## Interfacial energies from the underpotential deposition of copper on Au(111)

### Readings

An Au(111) electrode in sulfuric acid takes up copper in two steps: bare gold (phase 0) becomes an intermediate adlayer (phase 1), which becomes a full copper monolayer (phase 2). The readings below were made for this exercise and rounded as data are. Solutions A and B share the same acid composition and temperature; B contains less $\mathrm{Cu^{2+}}$. Potentials refer to the standard hydrogen electrode.

| Reading | A | B |
|---|---|---|
| Equilibrium potential of bulk copper, $E_M$ (V) | 0.250 | 0.191 |
| Step 0/1, $E_1$ (V) | 0.470 | 0.405 |
| Step 1/2, $E_2$ (V) | 0.310 | 0.255 |

The stripping charges, with the double-layer background removed, are $q_1=$ 2.70 C/m² for step 0/1 and $q_2=$ 1.60 C/m² for step 1/2. All readings have independent errors, with standard deviation $\delta_E=$ 0.001 V for each potential and $\delta_q=$ 0.05 C/m² for each charge.

**Problem.** Find the area $s$ per copper atom in the full monolayer, the fraction $\theta$ of its copper that the intermediate holds, and the energy difference
$$\Delta\gamma=\gamma_{\rm substrate}-\gamma_{\rm deposit}-\gamma_{\rm interface}.$$
Give their standard errors.

### Model

Let phase $j$ hold $n_j$ copper atoms per area, with $n_0=0$ and $n_2=1/s$. Taking one ion from solution and $z=2$ electrons from the electrode to form bulk copper costs $ze(E-E_M)$, where $e>0$. Placing the copper in phase $j$ then gives the grand potential per area
$$\omega_j=\gamma_j(E)+ze\,n_j(E-E_M).$$

Here $\gamma_0=\gamma_{\rm substrate}$ is the energy of the gold/electrolyte surface. The monolayer is assumed to have bulk-like energies, so $\gamma_2=\gamma_{\rm deposit}+\gamma_{\rm interface}$, the energies of the copper/electrolyte surface and the gold/copper interface. Any elastic energy of the film per area is counted in $\gamma_{\rm interface}$.

Three further premises are used:

1. The readings $E_1$ and $E_2$ are coexistence potentials.
2. All copper excess is contained in $n_j$, so that at fixed acid composition $\gamma_j$ depends on $E$ alone.
3. The surface charges $\sigma_j=-d\gamma_j/dE$ may vary with $E$, but their differences between phases are constant over the potentials used.

Equating $\omega_0$ and $\omega_2$ defines the potential $E^*$ at which bare gold and the full monolayer have equal grand potential. With $\Delta E_{\rm upd}=E^*-E_M$,
$$ze\,\Delta E_{\rm upd}=s\,\Delta\gamma(E^*).$$
Since $z$, $e$ and $s$ are positive, this shift is an underpotential, $\Delta E_{\rm upd}>0$, when $\Delta\gamma(E^*)>0$.

### Inversion

**The shift.** Stripping at constant potential supplies the charge of the ions formed and the change in surface charge. For step $k$, from phase $k-1$ to phase $k$,
$$q_k=ze(n_k-n_{k-1})+\sigma_{k-1}-\sigma_k=\frac{d(\omega_k-\omega_{k-1})}{dE}.$$
This derivative is constant by premise 3, and the difference vanishes at $E_k$. Hence $\omega_k-\omega_{k-1}=q_k(E-E_k)$. Adding the two steps gives
$$\omega_2-\omega_0=q_1(E-E_1)+q_2(E-E_2).$$
Its zero is $E^*$. With $u_k=E_k-E_M$ in solution A and $q=q_1+q_2$,
$$\Delta E_{\rm upd}=\frac{q_1u_1+q_2u_2}{q}.$$
The shift is thus the charge-weighted mean of the two step shifts. The readings give $\Delta E_{\rm upd}=$ 0.160 V in solution A. At $E^*$, which lies between $E_2$ and $E_1$, the intermediate has a lower grand potential than either of the other phases. The bare/full equality is therefore a thermodynamic construction and not a third peak.

The plot below shows the grand potentials of the three phases relative to bare gold in solution A, with $q_1=$ 2.70 C/m² and $q_2=$ 1.60 C/m² held constant. The lowest line belongs to the full monolayer below $E_2$, to the intermediate between $E_2$ and $E_1$, and to bare gold above $E_1$. The marked crossings are, from left to right, $E_2$, $E^*$ and $E_1$; at $E^*$ the lines of bare gold and the full monolayer meet above that of the intermediate.

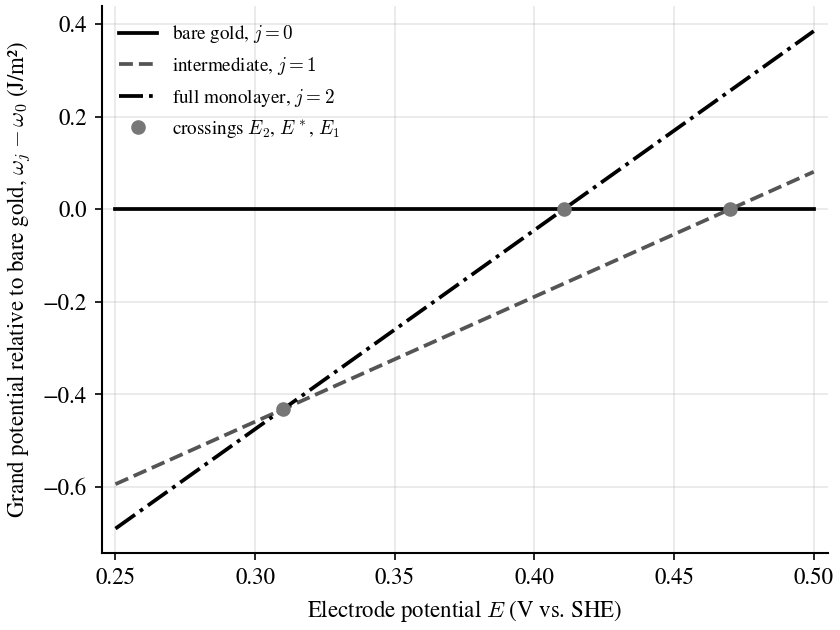

**The copper content.** A change of copper concentration moves $E_M$. Along the coexistence line of step $k$,
$$q_k\,dE_k-ze(n_k-n_{k-1})\,dE_M=0.$$
Define $D_M=E_M^A-E_M^B$, $D_k=E_k^A-E_k^B$ and $b_k=D_k/D_M$. Because $q_k$ is constant, $ze(n_k-n_{k-1})=b_kq_k$. The copper in the full monolayer therefore carries the ionic charge
$$q_F=\frac{ze}{s}=b_1q_1+b_2q_2,$$
and
$$s=\frac{ze}{q_F},\qquad \theta=\frac{n_1}{n_2}=\frac{D_1q_1}{D_1q_1+D_2q_2}.$$

The slopes are $b_1=$ 1.10 and $b_2=$ 0.932. They give $q_F=$ 4.47 C/m², $s=$ 0.0717 nm² and $\theta=$ 0.666.

**The energy difference.** Combining the two results,
$$\Delta\gamma(E^*)=q_F\,\Delta E_{\rm upd}=\text{0.717 J/m}^2.$$
The positive value meets the condition for underpotential deposition. The separate energies remain undetermined: adding one constant to $\gamma_0$, $\gamma_1$ and $\gamma_{\rm deposit}$ changes no difference $\omega_j-\omega_k$, and so changes no reading.

### Propagation of errors

For small independent errors, the variance of a result is the sum of its squared derivatives, each multiplied by the variance of the reading. Write $r=\Delta E_{\rm upd}/D_M$ and $p=q_F/q$. The derivatives of $\Delta\gamma(E^*)$ are

| Reading | Derivative |
|---|---|
| $E_k^A$ | $q_k(r+p)$ |
| $E_k^B$ | $-q_kr$ |
| $E_M^A$ | $-q_F(1+r)$ |
| $E_M^B$ | $q_Fr$ |
| $q_k$ | $b_k\Delta E_{\rm upd}+p(u_k-\Delta E_{\rm upd})$ |

The six potential derivatives sum to zero, because $q_1+q_2=q$ and $pq=q_F$. An offset shared by all potentials therefore cancels. The independent errors give
$$\begin{aligned}
(\delta\Delta\gamma)^2={}&\delta_E^2\Big\{(q_1^2+q_2^2)\big[(r+p)^2+r^2\big]+q_F^2\big[(1+r)^2+r^2\big]\Big\}\\
&+\delta_q^2\sum_{k=1}^{2}\big[b_k\Delta E_{\rm upd}+p(u_k-\Delta E_{\rm upd})\big]^2 .
\end{aligned}$$

For the copper content, the same rule gives
$$(\delta q_F)^2=\frac{2\delta_E^2}{D_M^2}(q_1^2+q_2^2+q_F^2)+\delta_q^2(b_1^2+b_2^2),\qquad \frac{\delta s}{s}=\frac{\delta q_F}{q_F}.$$
The fraction $\theta$ depends on the readings through the ratio $D_1q_1/(D_2q_2)$, so
$$\delta\theta=\theta(1-\theta)\left[2\delta_E^2\left(\frac1{D_1^2}+\frac1{D_2^2}\right)+\delta_q^2\left(\frac1{q_1^2}+\frac1{q_2^2}\right)\right]^{1/2}.$$

| Inferred quantity | Value | Standard error |
|---|---|---|
| $s$ (nm²) | 0.0717 | 0.0024 |
| $\theta$ | 0.666 | 0.011 |
| $\Delta\gamma(E^*)$ (J/m²) | 0.717 | 0.028 |

The fraction $2/3$ lies within one standard error of the inferred $\theta$.

### What the slopes determine poorly

The surface-charge difference between bare gold and the full monolayer is
$$\sigma_0-\sigma_2=q-q_F.$$
Its variance has the same potential term as $(\delta q_F)^2$, while its charge term is $\delta_q^2[(1-b_1)^2+(1-b_2)^2]$. The result is −0.166 C/m² with standard error 0.13 C/m². Its magnitude is less than two standard errors.

The energy difference at the bulk potential avoids this subtraction. At $E=E_M$ the copper term in $\omega_j$ vanishes, and hence
$$\Delta\gamma(E_M)=\omega_0-\omega_2=q_1u_1+q_2u_2.$$
Its error follows from
$$[\delta\Delta\gamma(E_M)]^2=\delta_E^2(q_1^2+q_2^2+q^2)+\delta_q^2(u_1^2+u_2^2).$$
For solution A this gives 0.690 J/m² with standard error 0.013 J/m², a smaller error than that of $\Delta\gamma(E^*)$. The value at $E_M$ requires neither $z$ nor the slopes; the value at $E^*$ requires the slopes because $\Delta\gamma$ may differ between the two potentials.